\section{The thin-plate assumption in the coincidence angle}

\subsection{Where the assumption enters}

A plane sound wave of frequency $f=\omega/2\pi$ meets an unbounded, lossless plate of thickness $h$ and density $\rho_s$ at the angle $\theta$ from its normal. The same inviscid liquid, of density $\rho$ and sound speed $c$, fills both sides. Fields vary as $e^{-i\omega t}$, and the wave number along the plate is $k=(\omega/c)\sin\theta$. Both faces are taken to have the same normal velocity $v$, driven by the pressure difference $p_1-p_2=Zv$. With $Z_0=\rho c/\cos\theta$, continuity of velocity at the two faces gives the pressure transmission coefficient
\begin{equation}
T=\frac{1}{1+Z/(2Z_0)} .
\end{equation}
Transmission is therefore full where $Z=0$, that is, where $k$ equals the wave number of a free bending wave.

The thin-plate assumption enters through $Z$. It lets each normal to the mid-plane turn with the plate without shear, and gives this rotation no inertia. With bending stiffness $D$,
\begin{equation}
Z=\frac{i}{\omega}\left(Dk^4-\rho_s h\,\omega^2\right),
\end{equation}
and $Z=0$ yields, for $f>f_c$,
\begin{equation}
\sin^2\theta_0=\frac{f_c}{f},\qquad
f_c=\frac{c^2}{2\pi}\sqrt{\frac{\rho_s h}{D}} .
\end{equation}

\subsection{The first correction}

The assumption is now dropped, while the faces still move together. The plate is a cubic crystal with normal $z$ along [001] and wave vector along $x=[100]$. Define
\begin{equation}
\bar E=C_{11}-\frac{C_{12}^2}{C_{11}},\quad
D=\frac{\bar E h^3}{12},\quad
r=\frac{C_{12}}{C_{11}},\quad
g=\frac{\bar E}{C_{44}} .
\end{equation}
Let the displacements be $u_x=U(z)\sin kx$ and $u_z=W(z)\cos kx$, with $W(0)=1$ and the time factor omitted. The faces $z=\pm h/2$ of the free wave carry no traction. The expansion parameter is $k^2h^2$, with $r$ and $g$ held fixed.

At leading order $U=kz$ and $\sigma_{xx}=\bar E k^2z\cos kx$. The condition $\sigma_{zz}=0$ at this order gives $W=1-rk^2z^2/2$. Momentum balance along $x$ and then along $z$, with $\rho_s\omega^2=\bar E k^4h^2/12$ inserted at leading order, gives
\begin{align}
\sigma_{xz}&=-\frac{\bar E k^3}{2}\left(\frac{h^2}{4}-z^2\right)\sin kx,\\
\sigma_{zz}&=\bar E k^4\left(\frac{h^2z}{24}-\frac{z^3}{6}\right)\cos kx .
\end{align}
Both vanish at the faces. The shear law $\sigma_{xz}=C_{44}(\partial_z u_x+\partial_x u_z)$ then supplies the next order of $U$:
\begin{equation}
U=kz-\frac{rk^3z^3}{6}-\frac{gk^3}{2}\left(\frac{h^2z}{4}-\frac{z^3}{3}\right).
\end{equation}
Since $\sigma_{xx}=\bar E\,\partial_xu_x+r\sigma_{zz}$, the bending moment $\int z\sigma_{xx}\,dz=M\cos kx$ has the amplitude
\begin{equation}
M=Dk^2\left[1-k^2h^2\left(\frac{g}{10}+\frac{r}{120}\right)\right].
\end{equation}
Integrating the momentum balance over the thickness, with weight $z$ for the $x$ component, gives
\begin{equation}
\begin{split}
k^2M&=\rho_s\omega^2\int_{-h/2}^{h/2}(W+kzU)\,dz\\
&=\rho_s h\,\omega^2\left[1+k^2h^2\left(\frac1{12}-\frac r{24}\right)\right],
\end{split}
\end{equation}
where the last expression holds to order $k^2h^2$ in the bracket. Hence
\begin{equation}
\omega^2=\frac{Dk^4}{\rho_s h}\left(1-\beta k^2h^2\right),\qquad
\beta=\frac1{12}+\frac g{10}-\frac r{30} .
\end{equation}
The term $1/12$ is rotary inertia, $g/10$ is shear compliance, and $-r/30$ collects the effects of lateral contraction and normal stress.

Write $k_0^2=\omega\sqrt{\rho_s h/D}$ for the thin-plate value. Inversion to first order gives $k^2=k_0^2(1+\beta k_0^2h^2/2)$. With $k=(\omega/c)\sin\theta$ this becomes
\begin{equation}
\sin^2\theta_1=\frac{f_c}{f}+\frac{6\beta\rho_s c^2}{\bar E} .
\end{equation}
The added term contains neither $f$ nor $h$. Its ratio to the thin-plate term $f_c/f$ grows in proportion to $fh$, because $f_c$ varies as $1/h$.

\subsection{Size for a thinned silicon wafer in water}

The wafer has $h=$ 200~$\mu$m and the frequency is 2~MHz. The compiled stiffnesses of silicon (Oses 2018) are $C_{11}=$ 165.64~GPa, $C_{12}=$ 63.94~GPa and $C_{44}=$ 79.51~GPa. The model assumes a wafer density of 2300~kg/m$^3$ and a sound speed in the water of 1500~m/s. The results below are those of this model.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
$f_c$ & 0.792~MHz\\
$k_0h$ & 1.05\\
$\beta$ & 0.248\\
$\sin^2\theta_0$ & 0.396\\
Added term in $\sin^2\theta_1$ & 0.0546\\
$\theta_0$ & 39.0$^\circ$\\
$\theta_1$ & 42.2$^\circ$\\
\hline
\end{tabular}
\end{center}

The correction raises $\sin^2\theta$ by 13.8\% and the coincidence angle by 3.17$^\circ$.

Since $k_0h$ is not small here, the first-order result is tested by a Rayleigh--Ritz calculation of the free bending wave. Its trial functions are $z,z^3,z^5$ for $U$ and $1,z^2,z^4$ for $W$. At the wave number belonging to $\theta_0$ the lowest frequency is 1.781~MHz; at that belonging to $\theta_1$ it is 1.999~MHz. The second value agrees with the driving frequency to within one per cent, so the first correction restores the match between the sound wave and the bending wave to that accuracy.

The thin-plate angle $\theta_0$ is compared with the corrected angle $\theta_1$ through the lowest Rayleigh--Ritz frequency at the wave number belonging to each, divided by the driving frequency $f$. The thickness is held at 200~$\mu$m and the sound speed in the water at 1500~m/s, with the stiffnesses and density of the wafer as above. As $f$ rises, the ratio for $\theta_0$ falls progressively below one, while that for $\theta_1$ stays much closer to one.

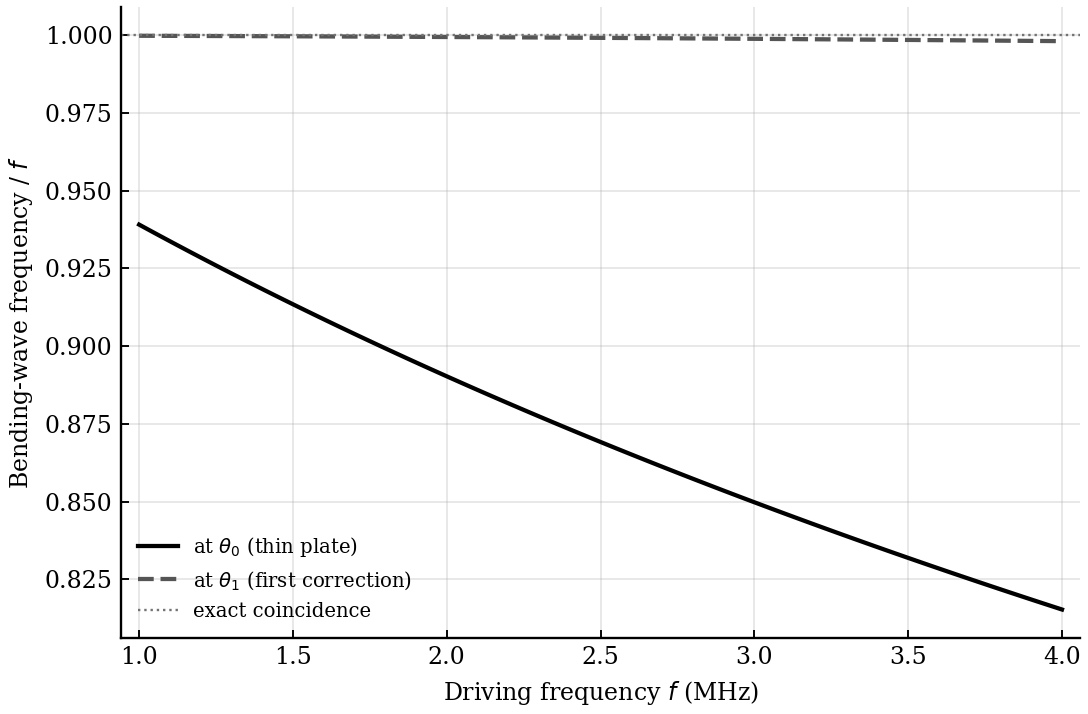

